# How small is the spin amplitude?

Two electrons bound to a charge $Z=2$, with their repulsion and spin-orbit coupling left out, fall from $1s2p$ to $1s^2$. This is a solvable model, not real helium. From ${}^1P_1$ the orbital current radiates; from ${}^3P_2$ only the spin current can. Their amplitude ratio $R$, green over blue, follows from one integral.

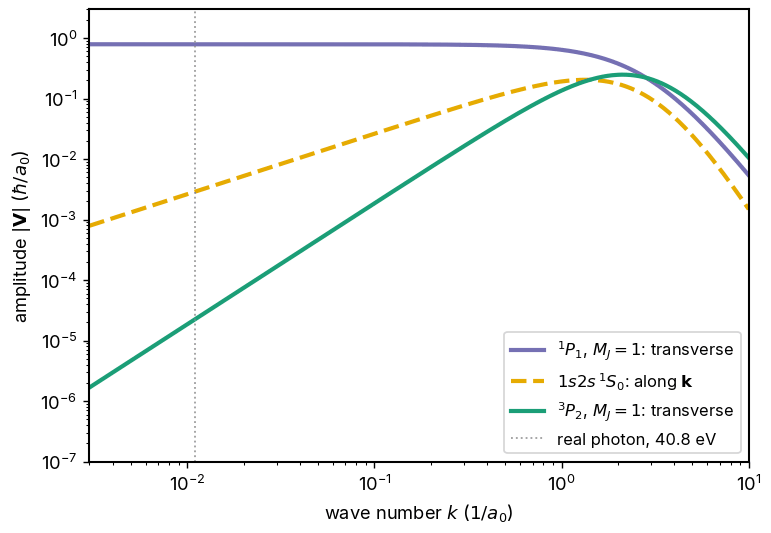

**Derivation.** Use atomic units, with $\mathbf k$ and the quantization axis along $z$. The product of the $1s$ and $2p_j$ orbitals is proportional to $r_je^{-\beta r}$, with $\beta=3Z/2=3$. Define

$$I(k)=\int e^{-\beta r}e^{-ikz}\,d^3r=\frac{8\pi\beta}{(\beta^2+k^2)^2}.$$

*Orbital current:* the transverse momentum acting on $1s$ brings out $Zx/r$. Integration by parts gives

$$Z\int\frac{x^2}{r}e^{-\beta r}e^{-ikz}\,d^3r=\frac{ZI}{\beta}.$$

*Spin current:* it carries a factor $k/2$, and the orbital factor $z$ turns $I$ into $|dI/dk|$. Only half the weight of the $M_J=1$ state contributes, hence $1/\sqrt2$. The other constants are common to both, so

$$R=\frac{k}{2\sqrt2}\,\frac{\beta}{Z}\,\frac{|dI/dk|}{I}=\frac{3}{\sqrt2}\,\frac{k^2}{k^2+9}.$$

**Test.** Read the $k$ where green crosses blue and insert it: $R$ should come out as 1. At the right edge the formula gives $R=1.9$, and green does lie about a factor of two above blue.

**Scale.** Below $k\approx0.2$, $R$ is under one per cent. At the dotted line, the only $k$ here that belongs to the emitted photon, $R\approx3\times10^{-5}$; check it by dividing the two heights. Squared, that leaves the spin light about $10^{-9}$ of the dipole light along $\mathbf k$.

The dashed curve is far above green there, yet it gives no one-photon light at all: its current points along $\mathbf k$, where a photon has no polarization. Direction decides first, size second.